# High–low frequency separation and its error

**1. At the secular equation: what it presupposes.** A system of point masses vibrates about a stable equilibrium. It is described by a column $S$ of $n$ independent internal displacements, linear in the Cartesian displacements $\xi$: $S=B\xi$, with $B$ of full row rank. Overall translation and rotation, where they are free, are taken to carry no momentum. The Cartesian momenta are then $B^\top p$, where $p$ is conjugate to $S$. With the diagonal mass matrix $M$, the harmonic energies are

$$T=\tfrac12\,p^\top Gp,\qquad G=BM^{-1}B^\top,\qquad V=\tfrac12\,S^\top FS .$$

The matrix $G$ is symmetric, and it is positive definite because $B^\top p\neq0$ for $p\neq0$. The force-constant matrix $F$ is assumed symmetric and positive definite. Hamilton's equations $\dot S=Gp$ and $\dot p=-FS$ give $\ddot S=-GFS$, and the trial motion $S=L\cos\omega t$ gives

$$GF\,L=\lambda L,\qquad \lambda=\omega^2=(2\pi c\tilde\nu)^2 . \tag{1}$$

Here $c$ is the speed of light and $\tilde\nu$ the wavenumber. A *root* means an eigenvalue $\lambda$, that is, a squared angular frequency. All sets of eigenvalues are numbered in ascending order.

**2. At the limit: what grows and what stays fixed.** Divide the coordinates into $n_h$ stiff ones, labelled $h$, and $n_l$ soft ones, labelled $l$:

$$G=\begin{pmatrix}G_{hh}&G_{hl}\\G_{lh}&G_{ll}\end{pmatrix},\qquad F=\begin{pmatrix}F_{hh}&F_{hl}\\F_{lh}&F_{ll}\end{pmatrix}.$$

The limit is defined by $F_{hh}=sK$, with $K$ a fixed positive definite matrix and $s$ increasing from 1. The blocks $F_{hl}$ and $F_{ll}$ and the whole of $G$ stay fixed. Raising $s$ adds a positive semidefinite matrix to $F$, which therefore remains positive definite. No smallness is assumed for $G_{hl}$.

The separation replaces (1) by two smaller problems. The high roots are estimated by the eigenvalues $a_j$ of $G_{hh}F_{hh}$, which are proportional to $s$. The low roots are estimated by the eigenvalues $b_k$ of $G_0F_{ll}$, which are independent of $s$, where

$$G_0=G_{ll}-G_{lh}G_{hh}^{-1}G_{hl}. \tag{2}$$

Order symbols below refer to $s\to\infty$.

**3. At the comparison of eigenvalues: the rules needed.** A product $XY$ of real symmetric matrices, with $X$ positive definite, is similar to the symmetric matrix $X^{1/2}YX^{1/2}$. Results for symmetric matrices can thus be applied to products such as $GF$.

Write $X\preceq Y$ when $Y-X$ is positive semidefinite, $\|X\|$ for the largest singular value, and $I$ for a unit matrix. By the Courant–Fischer theorem, the $k$-th lowest eigenvalue of a real symmetric $X$ is found by maximizing $z^\top Xz$ over the unit vectors of a $k$-dimensional subspace and then minimizing over all such subspaces. Three rules follow.

- *Ordering.* If $X\preceq Y$, each eigenvalue of $X$ is at most the corresponding eigenvalue of $Y$, because the quadratic forms are ordered on every subspace.
- *Shift.* Adding a symmetric $W$ moves each eigenvalue by at most $\|W\|$, because $-\|W\|I\preceq W\preceq\|W\|I$.
- *Restriction.* The $k$-th lowest eigenvalue of a diagonal block is at least the $k$-th lowest of the whole matrix, because the minimum runs over fewer subspaces. Applied to $-X$, this makes the $k$-th highest eigenvalue of the block at most the $k$-th highest of the whole.

**4. At $G_0$: why the soft block of $G$ must be corrected.** Define $A=G_{lh}G_{hh}^{-1}$ and complete the square in the kinetic energy:

$$T=\tfrac12\left[(p_h+A^\top p_l)^\top G_{hh}\,(p_h+A^\top p_l)+p_l^\top G_0\,p_l\right]. \tag{3}$$

On expansion, the first term in the square bracket supplies $p_h^\top G_{hh}p_h$, the required cross term $2p_l^\top G_{lh}p_h$, and a surplus $p_l^\top G_{lh}G_{hh}^{-1}G_{hl}p_l$. The subtraction in (2) cancels the surplus. The choice $p_h=-A^\top p_l$ leaves $T=\tfrac12\,p_l^\top G_0p_l$, which proves that $G_0$ is positive definite.

That choice describes frozen stiff coordinates. Freezing is a condition on velocities, and

$$\dot S_h=G_{hh}p_h+G_{hl}p_l=0$$

gives $p_h=-A^\top p_l$. The soft velocities are then $\dot S_l=G_{lh}p_h+G_{ll}p_l=G_0p_l$, so that $T=\tfrac12\,\dot S_l^\top G_0^{-1}\dot S_l$. With $S_h=0$ the potential is $V=\tfrac12\,S_l^\top F_{ll}S_l$. Hence the $b_k$ are the roots of the system whose stiff coordinates are rigidly constrained.

Striking the stiff rows and columns out of $G$ imposes the different condition $p_h=0$ and leads to $G_{ll}F_{ll}$. The eigenvalues of that product exceed the $b_k$ in sum by $\operatorname{tr}(AG_{hh}A^\top F_{ll})$. This amount is positive when $G_{hl}\neq0$, and it does not depend on $s$, so no stiffening removes it.

**5. At the coupling: where it goes.** Equation (3) suggests the coordinates

$$R_h=S_h,\qquad R_l=S_l-AS_h .$$

Their conjugate momenta are $p_h+A^\top p_l$ and $p_l$, since

$$p_h^\top\dot S_h+p_l^\top\dot S_l=(p_h+A^\top p_l)^\top\dot R_h+p_l^\top\dot R_l .$$

By (3), the kinetic matrix in these coordinates is block diagonal, with blocks $G_{hh}$ and $G_0$. To interpret $R_l$, put $p_l=0$. Then $\dot S_h=G_{hh}p_h$ and $\dot S_l=G_{lh}p_h=A\dot S_h$. Thus $AS_h$ is the displacement that the soft coordinates undergo by recoil, and $R_l$ is their displacement with the recoil removed.

Substituting $S_l=R_l+AR_h$ in the potential gives

$$V=\tfrac12\,R_h^\top(F_{hh}+D)R_h+R_h^\top ER_l+\tfrac12\,R_l^\top F_{ll}R_l ,$$

$$D=F_{hl}A+A^\top F_{lh}+A^\top F_{ll}A,\qquad E=F_{hl}+A^\top F_{ll}. \tag{4}$$

All the coupling now resides in $E$. Neither $D$ nor $E$ contains $F_{hh}$, because the transformation leaves the stiff coordinates unchanged.

Finally put $R_h=G_{hh}^{1/2}x$ and $R_l=G_0^{1/2}y$, so that $T=\tfrac12\left(|\dot x|^2+|\dot y|^2\right)$. The roots of (1) become the eigenvalues of the symmetric matrix

$$H=\begin{pmatrix}P&C\\C^\top&Q\end{pmatrix}, \tag{5}$$

with

$$P=G_{hh}^{1/2}F_{hh}G_{hh}^{1/2}+W,\qquad W=G_{hh}^{1/2}DG_{hh}^{1/2},$$

$$C=G_{hh}^{1/2}EG_0^{1/2},\qquad Q=G_0^{1/2}F_{ll}G_0^{1/2}.$$

The matrices $W$, $C$ and $Q$ are independent of $s$. By the similarity in comment 3, $Q$ has the eigenvalues $b_k$ and $P-W$ has the eigenvalues $a_j$. Call the eigenvalues of $P$ itself $\alpha_j$. The shift rule gives $|\alpha_j-a_j|\le\|W\|$.

**6. At the upper bounds: no large stiffness is needed.** The restriction rule, applied to the two diagonal blocks of (5), gives

$$\lambda_k\le b_k\quad(k=1,\dots,n_l),\qquad \lambda_{n_l+j}\ge\alpha_j\quad(j=1,\dots,n_h). \tag{6}$$

Each low estimate is therefore an upper bound on the root with the same index, at every $s$. Moreover, raising $s$ adds a positive semidefinite matrix to $H$, so by the ordering rule no root decreases as the stiff coordinates are stiffened.

The lower bounds on the high roots are the $\alpha_j$, which include $D$. If $F_{hl}=0$, then $D=A^\top F_{ll}A$ is positive semidefinite, so $a_j\le\alpha_j$ and the $a_j$ are lower bounds too. Comment 11 shows that this can fail when $F_{hl}\neq0$.

**7. At convergence: a bound from the other side.** Inequalities (6) leave open how far the roots lie from the estimates. Define the coupling strength and the gap between the blocks,

$$\gamma=\|C\|,\qquad g=\alpha_1-b_{n_l}.$$

Since $g\ge a_1-\|W\|-b_{n_l}$, the gap is positive for sufficiently large $s$ and grows linearly with $s$. Assume $g>0$. The Cauchy–Schwarz inequality and the expansion of $(g|x|-\gamma|y|)^2\ge0$ give

$$2|x^\top Cy|\le2\gamma|x||y|\le g|x|^2+\frac{\gamma^2}{g}|y|^2 .$$

The last step holds equally with $|x|$ and $|y|$ interchanged. Use the first version to bound the cross term of the quadratic form of $H$ from below, and the second to bound it from above:

$$\begin{pmatrix}P-gI&0\\0&Q-\frac{\gamma^2}{g}I\end{pmatrix}\preceq H\preceq\begin{pmatrix}P+\frac{\gamma^2}{g}I&0\\0&Q+gI\end{pmatrix}.$$

On the left, the upper block has no eigenvalue below $\alpha_1-g=b_{n_l}$, so the $n_l$ lowest eigenvalues of that matrix are $b_k-\gamma^2/g$. On the right, the lower block has none above $b_{n_l}+g=\alpha_1$, so the $n_h$ highest are $\alpha_j+\gamma^2/g$. The ordering rule and (6) now yield

$$b_k-\frac{\gamma^2}{g}\le\lambda_k\le b_k,\qquad \alpha_j\le\lambda_{n_l+j}\le\alpha_j+\frac{\gamma^2}{g}. \tag{7}$$

The premises of (7) are harmonic energies, positive definite $G$ and $F$, and $g>0$. Degeneracy within either group is allowed.

Because $\gamma$ is fixed, $\gamma^2/g=O(s^{-1})$. Also $|\lambda_{n_l+j}-a_j|\le\|W\|+\gamma^2/g$ stays bounded while $a_j$ grows as $s$. This proves the separation:

$$\lambda_k=b_k\,[1+O(s^{-1})],\qquad \lambda_{n_l+j}=a_j\,[1+O(s^{-1})]. \tag{8}$$

The low roots converge to their estimates. The high roots converge in ratio, and their difference from $a_j$ need not vanish. The difference of the high angular frequencies does vanish, since $\sqrt\lambda-\sqrt a=(\lambda-a)/(\sqrt\lambda+\sqrt a)=O(s^{-1/2})$.

**8. At the error term: its leading coefficient.** The eigenvalue equation of (5) reads

$$Px+Cy=\lambda x,\qquad C^\top x+Qy=\lambda y .$$

For a low root, $P-\lambda I$ is invertible because $\alpha_1-\lambda\ge g$. The first equation gives $x=-(P-\lambda I)^{-1}Cy$, and the second becomes

$$\left[Q-C^\top(P-\lambda I)^{-1}C\right]y=\lambda y .$$

Both $W$ and $\lambda$ stay bounded, so

$$(P-\lambda I)^{-1}=G_{hh}^{-1/2}F_{hh}^{-1}G_{hh}^{-1/2}+O(s^{-2}).$$

Let $b_k$ be a nondegenerate eigenvalue of $Q$ with unit eigenvector $y_k$, and put $v_k=G_0^{1/2}y_k$. First-order perturbation theory for symmetric matrices gives

$$\lambda_k=b_k-(Ev_k)^\top F_{hh}^{-1}(Ev_k)+O(s^{-2}). \tag{9}$$

The correction cannot be positive, in agreement with (6). A soft displacement $v_k$ exerts the force $-Ev_k$ on the stiff coordinates, which yield by $-F_{hh}^{-1}Ev_k$ to leading order and so lower the restoring force.

For a high root, (7) allows $\lambda_{n_l+j}$ to be replaced by $\alpha_j$ with an error $O(s^{-1})$. Let $a_j$ be a nondegenerate eigenvalue of $P-W$ with unit eigenvector $x_j$, and put $u_j=G_{hh}^{1/2}x_j$. The spacings of the $a_j$ grow as $s$, so the fixed matrix $W$ is a perturbation whose second-order effect is $O(s^{-1})$:

$$\lambda_{n_l+j}=a_j+u_j^\top Du_j+O(s^{-1}). \tag{10}$$

In a high mode, $y=(\lambda I-Q)^{-1}C^\top x$ is $O(s^{-1})$ relative to $x$. In the limit, therefore, the high modes have $R_l=0$ and the soft coordinates recoil freely, whereas the low modes have $S_h=0$ and the stiff coordinates are frozen. This difference explains why $G_{hh}$ enters uncorrected while $G_{ll}$ is replaced by $G_0$.

**9. At the two-coordinate case: why one number measures both errors.** Take one stiff coordinate, numbered 1, and one soft coordinate, numbered 2, with $F_{12}=0$ and $G_{12}\neq0$. Then $A=G_{12}/G_{11}$ and $G_0=G_{22}-G_{12}^2/G_{11}$. Define

$$a=G_{11}F_{11},\qquad b=G_0F_{22},\qquad d=\frac{G_{12}^2F_{22}}{G_{11}} .$$

The trace of $GF$ is $G_{11}F_{11}+G_{22}F_{22}=a+b+d$. Its determinant is $(G_{11}G_{22}-G_{12}^2)F_{11}F_{22}=ab$. The secular equation is thus

$$\lambda^2-(a+b+d)\lambda+ab=0 . \tag{11}$$

The left side equals $-ad$ at $\lambda=a$ and $-bd$ at $\lambda=b$. Both values are negative, so both estimates lie strictly between the roots $\lambda_-$ and $\lambda_+$. The product of the roots is $ab$, so the factor by which one root exceeds its estimate is the factor by which the other falls short:

$$\lambda_+=a(1+\delta),\qquad \lambda_-=\frac{b}{1+\delta},\qquad \delta>0 . \tag{12}$$

Introduce the two ratios

$$\rho=\frac ba,\qquad \eta=\frac da=\left(\frac{G_{12}}{G_{11}}\right)^2\frac{F_{22}}{F_{11}}, \tag{13}$$

each proportional to $1/s$. The larger solution of (11) gives

$$\delta=\tfrac12\left[\rho+\eta-1+\sqrt{(1+\rho+\eta)^2-4\rho}\,\right]. \tag{14}$$

To bound $\delta$, insert (12) in $\lambda_++\lambda_-=a+b+d$. This gives $a\delta-b\delta/(1+\delta)=d$, or

$$\delta=\frac{d}{a-\lambda_-}=\frac{\eta}{1-\rho/(1+\delta)} . \tag{15}$$

For $\rho<1$ the last denominator lies between $1-\rho$ and 1, and hence

$$\eta<\delta<\frac{\eta}{1-\rho},\qquad \delta=\eta+\eta\rho+O(s^{-3}). \tag{16}$$

The relative errors of the two estimates follow from (12):

$$\frac{a-\lambda_+}{\lambda_+}=-\frac{\delta}{1+\delta}=-\eta+O(s^{-2}),\qquad \frac{b-\lambda_-}{\lambda_-}=\delta=\eta+O(s^{-2}). \tag{17}$$

To leading order both have the magnitude $(G_{12}/G_{11})^2F_{22}/F_{11}$. Their signs are opposite: the high estimate is too low and the low estimate is too high.

**10. At the size of $\eta$: three consequences.** First, wavenumbers vary as square roots of the roots. If $\tilde\nu_a$ and $\tilde\nu_b$ belong to $a$ and $b$, then

$$\tilde\nu_+=\tilde\nu_a\left[1+\tfrac12\eta+O(s^{-2})\right],\qquad \tilde\nu_-=\tilde\nu_b\left[1-\tfrac12\eta+O(s^{-2})\right]. \tag{18}$$

The leading relative error of a wavenumber is half that of its root.

Second, the ratio of the two estimates does not by itself fix the error. With the dimensionless kinetic coupling $\kappa^2=G_{12}^2/(G_{11}G_{22})$, one has $G_0=G_{22}(1-\kappa^2)$ and $d=\kappa^2G_{22}F_{22}$, so

$$\eta=\rho\,\frac{\kappa^2}{1-\kappa^2}.$$

Positive definiteness of $G$ requires $\kappa^2<1$. At a given $\rho$, the error vanishes as $\kappa\to0$ and grows without bound as $\kappa^2\to1$.

Third, $\delta$ measures how far the stiff coordinate moves in the low mode. The first row of (1) is $(a-\lambda_-)L_1+G_{12}F_{22}L_2=0$. Using (15) and $d=AG_{12}F_{22}$ gives

$$\frac{L_1}{L_2}=-\frac{\delta}{A}. \tag{19}$$

**11. At the premise of diagonal $F$: what it secures.** Allow a fixed $F_{12}\neq0$, keeping the definitions of $a$, $b$ and $d$. Equations (9) and (10), with $v^2=G_0$ and $u^2=G_{11}$, become

$$\frac{\lambda_+-a}{a}=\frac{2AF_{12}+A^2F_{22}}{F_{11}}+O(s^{-2}),\qquad \frac{\lambda_--b}{b}=-\frac{(F_{12}+AF_{22})^2}{F_{11}F_{22}}+O(s^{-2}).$$

The leading terms add to $-F_{12}^2/(F_{11}F_{22})$, as required by the determinant $\lambda_+\lambda_-=ab\,[1-F_{12}^2/(F_{11}F_{22})]$. They are therefore equal and opposite if and only if $F_{12}=0$.

For the particular value $F_{12}=-AF_{22}$, equation (4) gives $E=0$ and $D=-A^2F_{22}$. The matrix (5) is then diagonal, with roots $b$ and $a-d$. For $a-d>b$, the low estimate has no error and the high estimate is too high by $d$. So $G_{11}F_{11}$ is not a lower bound for general $F$, although $b$ remains an upper bound.

**12. At the example: the stretches of CO on a nickel surface.** Assume a model in which the molecule stands along the surface normal, with its carbon bound to one nickel atom, and in which the three atoms move along that normal. With displacements $z$ counted away from the surface, the stiff C–O stretch and the soft Ni–C stretch are

$$S_1=z_{\rm O}-z_{\rm C},\qquad S_2=z_{\rm C}-z_{\rm Ni}.$$

Writing $\mu=1/m$ for each inverse mass, $G=BM^{-1}B^\top$ gives

$$G_{11}=\mu_{\rm C}+\mu_{\rm O},\qquad G_{22}=\mu_{\rm C}+\mu_{\rm Ni},\qquad G_{12}=-\mu_{\rm C}.$$

The off-diagonal element is negative because a displacement of the shared carbon lengthens one bond and shortens the other. Since $\mu_{\rm C}-\mu_{\rm C}^2/(\mu_{\rm C}+\mu_{\rm O})=1/(m_{\rm C}+m_{\rm O})$,

$$A=-\frac{m_{\rm O}}{m_{\rm C}+m_{\rm O}},\qquad G_0=\mu_{\rm Ni}+\frac1{m_{\rm C}+m_{\rm O}},\qquad \eta=\left(\frac{m_{\rm O}}{m_{\rm C}+m_{\rm O}}\right)^2\frac{F_{22}}{F_{11}} .$$

The coordinate $R_2=S_2-AS_1$ is the displacement of the centre of mass of CO relative to the nickel atom. The low estimate describes a rigid CO molecule vibrating on the Ni–C spring, and the high estimate describes a free CO molecule with force constant $F_{11}$. The leading error $\eta$ does not contain the nickel mass.

For the numbers, assume that the nickel atom is held fixed, $\mu_{\rm Ni}=0$; the matrix $G$ stays positive definite because $G_{11}$ and $G_0$ are positive. Take $m_{\rm C}$ = 12 amu and $m_{\rm O}$ = 15.995 amu. The assumed force constants are $F_{11}$ = 1700 N/m, $F_{22}$ = 250 N/m and $F_{12}=0$. All results below are those of this model.

These inputs give $A$ = −0.571, $\rho$ = 0.0360 and $\eta$ = 0.04801. By (16), $\delta$ must lie between 0.04801 and 0.04980, and (14) gives $\delta$ = 0.04971.

| Treatment | C–O stretch (cm$^{-1}$) | Ni–C stretch (cm$^{-1}$) |
|---|---|---|
| Separated, $G_{11}F_{11}$ and $G_0F_{22}$ | 2051.4 | 389.3 |
| With the leading correction (18) | 2100.7 | 380.0 |
| Roots of (11) | 2101.8 | 380.0 |

The separated C–O wavenumber is too low by 50.4 cm$^{-1}$, or 2.40 %. The separated Ni–C wavenumber is too high by 9.3 cm$^{-1}$, or 2.46 %. The leading prediction for both is $\eta/2$ = 2.40 %, and applying it reduces each error by more than a factor of ten. By (19), the C–O bond stretches in phase with the Ni–C bond in the low mode, with 0.0870 times its amplitude.

Using $G_{22}F_{22}$ for the low root would give 594.6 cm$^{-1}$. That value corresponds to the carbon atom moving alone on the Ni–C spring, and it exceeds $\tilde\nu_b$ by the factor $\sqrt{(m_{\rm C}+m_{\rm O})/m_{\rm C}}$ = 1.53 at every C–O stiffness.

Multiplying $F_{11}$ by $s$ in the same model displays the limit:

| $s$ | $\eta$ | $\delta$ | $\tilde\nu_-$ (cm$^{-1}$) | $\tilde\nu_+-\tilde\nu_a$ (cm$^{-1}$) |
|---|---|---|---|---|
| 1 | 0.04801 | 0.04971 | 380.0 | 50.4 |
| 4 | 0.01200 | 0.01211 | 387.0 | 24.8 |
| 16 | 0.003000 | 0.003007 | 388.7 | 12.3 |

Each fourfold stiffening divides $\delta$ by about four and the error of the C–O wavenumber by about two, while the Ni–C wavenumber rises towards its upper bound of 389.3 cm$^{-1}$.

The plot below follows the wavenumbers from (11) and their separated estimates as the C–O force constant, $s$ times 1700 N/m, is varied with the masses and $F_{22}$ = 250 N/m held fixed; the range is extended to $s<1$ to show where the separation fails. The estimates cross at $s$ = 0.0360, whereas the roots avoid each other and enclose both estimates at every $s$. With increasing stiffness $\tilde\nu_+$ approaches $\tilde\nu_a$ from above and $\tilde\nu_-$ approaches $\tilde\nu_b$ from below, staying well under the value given by the uncorrected $G_{22}F_{22}$.

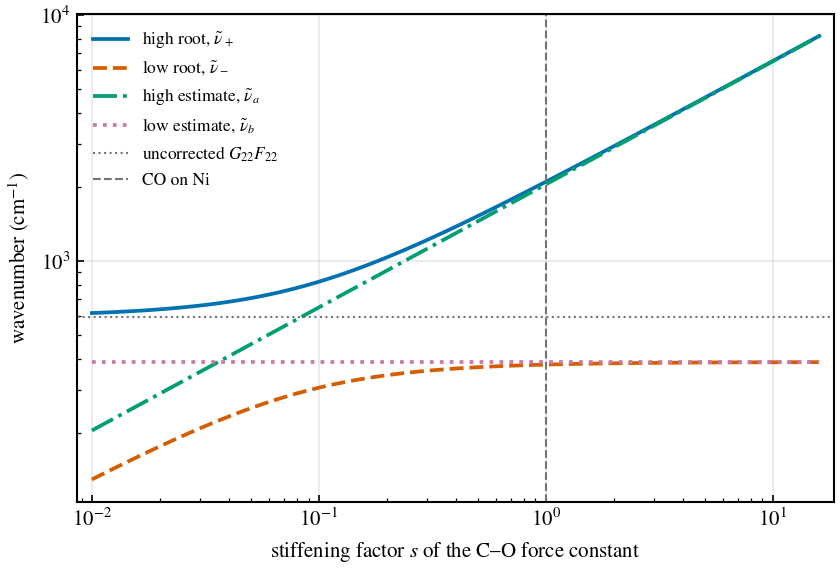

